\section{Electrostatic interaction of two frozen screened atoms: an As--Si pair}
\label{app:frozen}

\subsection{Problem}

An arsenic ion of a source-drain implant meets a silicon atom. Both partners are treated as neutral atoms whose electron clouds are spherical, follow their own nuclei rigidly and keep the shape that they have in isolation. Index 1 denotes As and index 2 denotes Si. In SI units the electrostatic potential of isolated atom $i$, at distance $r$ from its nucleus, is
\begin{equation}
\varphi_i(r)=\frac{Z_i e}{4\pi\varepsilon_0}\,\frac{e^{-k_i r}}{r},
\label{eq:phi}
\end{equation}
where $e>0$ is the elementary charge, $Z_i$ the atomic number and $k_i$ an inverse screening length. The zero of energy is the pair at infinite separation. The separation of the nuclei is $R$.

The data are as follows.
\begin{itemize}
\item Atomic numbers: $Z_1=$ 33 and $Z_2=$ 14.
\item Assumed inverse screening lengths of the model atoms: $k_1=$ 6 \AA$^{-1}$ and $k_2=$ 4.5 \AA$^{-1}$.
\item Masses: $M_1=$ 74.92 amu and $M_2=$ 28.09 amu.
\item Kinetic energy of the ion in the laboratory frame: $E_0=$ 5000 eV. The silicon atom is initially free and at rest.
\item Constants: $\mathcal{C}=e^2/(4\pi\varepsilon_0)=$ 14.40 eV\,\AA\ and $\hbar^2/m_e=$ 7.620 eV\,\AA$^2$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the electrostatic interaction energy $V(R)$ of the two frozen atoms, including the case $k_1=k_2$.
\item[(b)] Evaluate $V$ at $R=$ 0.2, 0.3, 0.4 and 0.8 \AA. Find the separation $R_0$ at which the energy changes sign and the separation $R_m$ at which the force changes sign.
\item[(c)] Add the kinetic and exchange energies of the summed electron density in the local approximation of the unpolarised uniform electron gas. Determine which term can make the interaction energy positive beyond $R_0$, and evaluate the sum at $R_m$.
\item[(d)] Decide whether the ion can reach $R=$ 0.3 \AA\ in a head-on collision, first with $V$ alone and then with the sum from part (c).
\end{enumerate}

\subsection{Solution to (a): the interaction energy}

\paragraph{Charge density.}
Poisson's equation gives the charge density of each atom as $\rho_i=-\varepsilon_0\nabla^2\varphi_i$. With
\begin{equation}
\nabla^2\frac{e^{-kr}}{r}=k^2\,\frac{e^{-kr}}{r}-4\pi\,\delta(\mathbf r),
\end{equation}
the potential \eqref{eq:phi} belongs to
\begin{equation}
\rho_i(\mathbf r)=e\left[Z_i\,\delta(\mathbf r)-n_i(r)\right],
\qquad
n_i(r)=\frac{Z_i k_i^2}{4\pi}\,\frac{e^{-k_i r}}{r}.
\label{eq:density}
\end{equation}
The first term is the nucleus and $n_i$ is the electron number density. Its integral is
\begin{equation}
\int n_i\,d^3r=Z_i k_i^2\int_0^\infty r\,e^{-k_i r}\,dr=Z_i ,
\end{equation}
so each atom is neutral.

\paragraph{Energy of one atom in the field of the other.}
Place nucleus 1 at the origin and nucleus 2 at $\mathbf R$. The interaction energy is the energy of the complete charge of atom 2 in the potential of atom 1:
\begin{equation}
V(R)=\int\rho_2(\mathbf r-\mathbf R)\,\varphi_1(r)\,d^3r .
\end{equation}
This integral contains the nucleus--nucleus repulsion, both nucleus--electron attractions and the electron--electron repulsion between the atoms. The self-energies of the rigid atoms do not depend on $R$ and cancel against the energy at infinite separation. Inserting \eqref{eq:density} gives
\begin{equation}
V(R)=\mathcal{C}Z_1Z_2\left[\frac{e^{-k_1R}}{R}-\frac{k_2^2}{4\pi}J(R)\right],
\label{eq:VJ}
\end{equation}
with
\begin{equation}
J(R)=\int\frac{e^{-k_1r}}{r}\,
\frac{e^{-k_2|\mathbf r-\mathbf R|}}{|\mathbf r-\mathbf R|}\,d^3r .
\end{equation}

\paragraph{The overlap integral.}
At fixed $r$, let $s=|\mathbf r-\mathbf R|$ replace the polar angle $\theta$ between $\mathbf r$ and $\mathbf R$. From $s^2=r^2+R^2-2rR\cos\theta$ follows $s\,ds=rR\sin\theta\,d\theta$. The angular integral is therefore
\begin{equation}
\frac{2\pi}{rR}\int_{|r-R|}^{r+R}e^{-k_2s}\,ds
=\frac{2\pi}{k_2rR}\left[e^{-k_2|r-R|}-e^{-k_2(r+R)}\right].
\end{equation}
The factor $r^2$ of the volume element cancels both factors $1/r$, which leaves
\begin{equation}
J(R)=\frac{2\pi}{k_2R}\int_0^\infty e^{-k_1r}
\left[e^{-k_2|r-R|}-e^{-k_2(r+R)}\right]dr .
\end{equation}
For $k_1\neq k_2$, the first exponential in the bracket contributes $(e^{-k_2R}-e^{-k_1R})/(k_1-k_2)$ from $r<R$ and $e^{-k_1R}/(k_1+k_2)$ from $r>R$. The second exponential contributes $-e^{-k_2R}/(k_1+k_2)$. The sum is
\begin{equation}
\left(e^{-k_2R}-e^{-k_1R}\right)
\left[\frac{1}{k_1-k_2}-\frac{1}{k_1+k_2}\right]
=\frac{2k_2\left(e^{-k_2R}-e^{-k_1R}\right)}{k_1^2-k_2^2},
\end{equation}
and hence
\begin{equation}
J(R)=\frac{4\pi}{R}\,\frac{e^{-k_2R}-e^{-k_1R}}{k_1^2-k_2^2}.
\end{equation}
Substitution into \eqref{eq:VJ} and collection of the two exponentials yield
\begin{equation}
V(R)=\frac{\mathcal{C}Z_1Z_2}{R}\,
\frac{k_1^2e^{-k_1R}-k_2^2e^{-k_2R}}{k_1^2-k_2^2}.
\label{eq:V}
\end{equation}
The expression is unchanged when the two atoms are exchanged. For $R\to0$ the fraction containing the exponentials tends to 1, and $V$ approaches the Coulomb repulsion of the bare nuclei.

\paragraph{Equal screening.}
For $k_1\to k_2=k$ the fraction becomes the derivative of $k^2e^{-kR}$ with respect to $k^2$:
\begin{equation}
\frac{1}{2k}\,\frac{d}{dk}\left(k^2e^{-kR}\right)
=\left(1-\frac{kR}{2}\right)e^{-kR}.
\end{equation}
The interaction energy is then
\begin{equation}
V(R)=\frac{\mathcal{C}Z_1Z_2}{R}\left(1-\frac{kR}{2}\right)e^{-kR}.
\label{eq:equal}
\end{equation}
It is negative for $R>2/k$. The force $-dV/dR$ changes sign where $(kR)^2-2kR-2=0$, whose positive root is $kR=1+\sqrt3$. The force is thus still repulsive between $2/k$ and $(1+\sqrt3)/k$, and it is attractive at larger separations.

\subsection{Solution to (b): numbers for the As--Si model pair}

The common factors in \eqref{eq:V} are $\mathcal{C}Z_1Z_2=$ 6653 eV\,\AA\ and $k_1^2-k_2^2=$ 15.75 \AA$^{-2}$. At $R=$ 0.3 \AA\ the two terms of the numerator are
\begin{itemize}
\item $k_1^2e^{-k_1R}=$ 5.951 \AA$^{-2}$,
\item $k_2^2e^{-k_2R}=$ 5.250 \AA$^{-2}$.
\end{itemize}
Their difference, divided by $k_1^2-k_2^2$, is the dimensionless factor 0.0445. Multiplication by $\mathcal{C}Z_1Z_2/R$ gives $V=$ 987 eV. The same steps give the other entries:

\begin{center}
\begin{tabular}{cc}
\hline
$R$ (\AA) & $V$ (eV)\\
\hline
0.2 & 5510\\
0.3 & 987\\
0.4 & −86.0\\
0.8 & −136\\
\hline
\end{tabular}
\end{center}

\paragraph{Sign of the energy.}
The numerator of \eqref{eq:V} vanishes when $k_1^2e^{-k_1R}=k_2^2e^{-k_2R}$. Taking logarithms gives
\begin{equation}
R_0=\frac{2\ln(k_1/k_2)}{k_1-k_2}.
\label{eq:R0}
\end{equation}
The data give $R_0=$ 0.384 \AA. Since $k_1>k_2$, the ratio of the first term to the second decreases steadily with $R$. The energy is therefore positive for $R<R_0$ and negative for $R>R_0$.

\paragraph{Sign of the force.}
Differentiation of \eqref{eq:V} gives
\begin{equation}
-\frac{dV}{dR}=\frac{\mathcal{C}Z_1Z_2}{R^2}\,
\frac{k_1^2(1+k_1R)e^{-k_1R}-k_2^2(1+k_2R)e^{-k_2R}}{k_1^2-k_2^2}.
\label{eq:force}
\end{equation}
Let $g(R)$ be the ratio of the first term in the numerator to the second. Its logarithmic derivative is
\begin{equation}
\frac{d\ln g}{dR}=-\frac{k_1^2R}{1+k_1R}+\frac{k_2^2R}{1+k_2R}<0,
\end{equation}
because $k^2/(1+kR)$ increases with $k$. The ratio falls from $k_1^2/k_2^2>1$ at $R=0$ to zero at infinity, so it passes through 1 once. The numerical root of the numerator is $R_m=$ 0.524 \AA. The force is repulsive for $R<R_m$ and attractive for $R>R_m$. At $R_m$ the energy has its minimum, $V(R_m)=$ −293 eV.

\subsection{Solution to (c): kinetic and exchange energies}

\paragraph{Local energy densities.}
In an unpolarised uniform electron gas the states are doubly filled up to the wave number $k_F=(3\pi^2n)^{1/3}$. The kinetic energy per volume is
\begin{equation}
\frac{2}{(2\pi)^3}\int_0^{k_F}\frac{\hbar^2q^2}{2m_e}\,4\pi q^2\,dq
=\frac{\hbar^2k_F^5}{10\pi^2m_e}=C_Kn^{5/3},
\qquad
C_K=\frac{3}{10}(3\pi^2)^{2/3}\frac{\hbar^2}{m_e}.
\end{equation}
Dirac's exchange energy per volume for the same gas is
\begin{equation}
-C_Xn^{4/3},\qquad C_X=\frac34\left(\frac3\pi\right)^{1/3}\mathcal{C}.
\end{equation}
The constants are $C_K=$ 21.88 eV\,\AA$^2$ and $C_X=$ 10.63 eV\,\AA. Applied to the summed density $n_1+n_2$, less the values for the isolated atoms, these expressions give the interaction terms
\begin{align}
T(R)&=C_K\int\left[(n_1+n_2)^{5/3}-n_1^{5/3}-n_2^{5/3}\right]d^3r,
\label{eq:T}\\
X(R)&=-C_X\int\left[(n_1+n_2)^{4/3}-n_1^{4/3}-n_2^{4/3}\right]d^3r .
\label{eq:X}
\end{align}
The energy of this model is $U=V+T+X$.

\paragraph{Signs.}
Let $a,b>0$, $p>1$ and $t=a/(a+b)$. Since $0<t<1$, one has $t^p<t$ and $(1-t)^p<1-t$. Adding the two inequalities and multiplying by $(a+b)^p$ gives
\begin{equation}
a^p+b^p<(a+b)^p .
\end{equation}
Both brackets in \eqref{eq:T} and \eqref{eq:X} are therefore positive at every point. It follows that $T>0$ and $X<0$. Beyond $R_0$ both $V$ and $X$ are negative, so a positive $U$ there requires the kinetic term. Exchange lowers the energy further.

\paragraph{Evaluation.}
Let $r_1$ and $r_2$ be the distances of a point from the two nuclei. Prolate spheroidal coordinates are defined by
\begin{equation}
r_1=\frac R2(\xi+\eta),\qquad r_2=\frac R2(\xi-\eta),\qquad
\int_0^{2\pi}d^3r=2\pi\left(\frac R2\right)^3(\xi^2-\eta^2)\,d\xi\,d\eta ,
\end{equation}
where the last relation includes the integration over the azimuth. The ranges are $1\le\xi<\infty$ and $-1\le\eta\le1$. The numerical integration over $\xi$ is cut at $\xi=20$. The results, in eV, are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (\AA) & $V$ & $T$ & $X$ & $U$\\
\hline
0.3 & 987 & 3290 & −207 & 4070\\
0.524 & −293 & 1310 & −106 & 914\\
\hline
\end{tabular}
\end{center}

At the minimum of the electrostatic energy the sum $U$ is positive. Bringing the model atoms from infinity to $R_m$ thus costs work, although their electrostatic interaction alone would release energy.

\subsection{Solution to (d): the head-on collision}

Before the collision the ion has speed $v$, with $E_0=M_1v^2/2$. At the smallest separation of a head-on collision the two atoms have the same velocity. Conservation of momentum fixes it at $M_1v/(M_1+M_2)$. The energy available to the interaction is the initial kinetic energy less the kinetic energy of this common motion:
\begin{equation}
E_r=\frac{M_1v^2}{2}-\frac{M_1^2v^2}{2(M_1+M_2)}
=\frac{M_2}{M_1+M_2}\,E_0 .
\label{eq:Er}
\end{equation}
The given masses and ion energy yield $E_r=$ 1360 eV.

\paragraph{Electrostatic energy alone.}
The separation $R=$ 0.3 \AA\ is smaller than $R_0$. On the way in from infinity, $V$ is first negative and then, inside $R_0$, rises steadily as $R$ decreases. Every larger separation therefore has a lower energy than $V(R)=$ 987 eV. The ion reaches this separation because $E_r>V(R)$. By \eqref{eq:Er} the required laboratory energy is
\begin{equation}
E_V=\frac{M_1+M_2}{M_2}\,V(R),
\end{equation}
which equals 3.62 keV.

The electrostatic energy $V(R)$ is compared with the available energy $E_r$ in the figure, for $k_1=$ 6 \AA$^{-1}$, $k_2=$ 4.5 \AA$^{-1}$ and an ion energy of 5000 eV. At $R=$ 0.3 \AA\ the curve still lies below $E_r$. It meets $E_r$ only at a smaller separation, where $V$ alone would stop the approach.

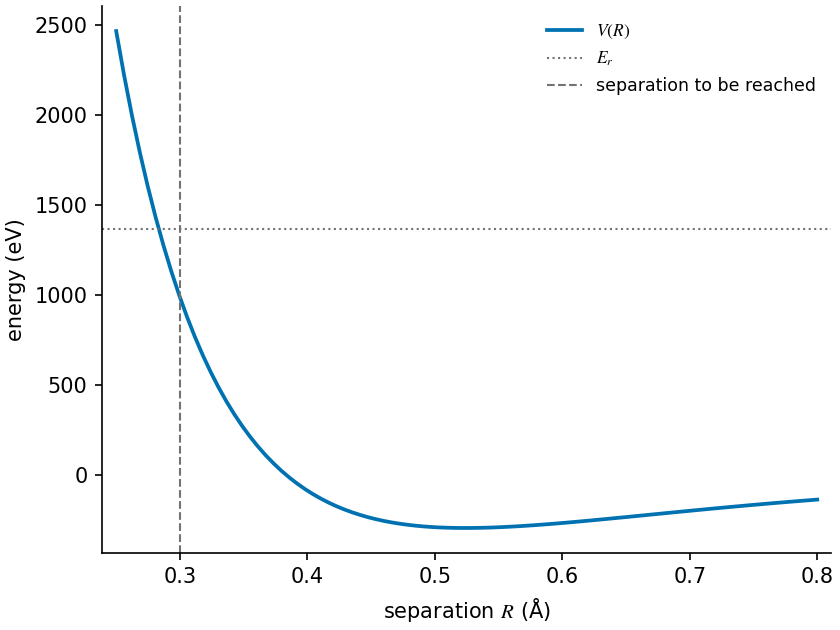

\paragraph{Electrostatic, kinetic and exchange energies.}
The kinetic energy of the relative motion cannot be negative, so $E_r\ge U(R)$ is necessary for reaching $R$. Here $U(R)=$ 4070 eV exceeds $E_r$, and the ion cannot reach the separation. The necessary laboratory energy is at least
\begin{equation}
E_U=\frac{M_1+M_2}{M_2}\,U(R),
\end{equation}
which equals 14.9 keV. For the assumed screening lengths, the electrostatic energy alone thus lets the ion of 5000 eV come closer to the silicon nucleus than the sum $V+T+X$ permits.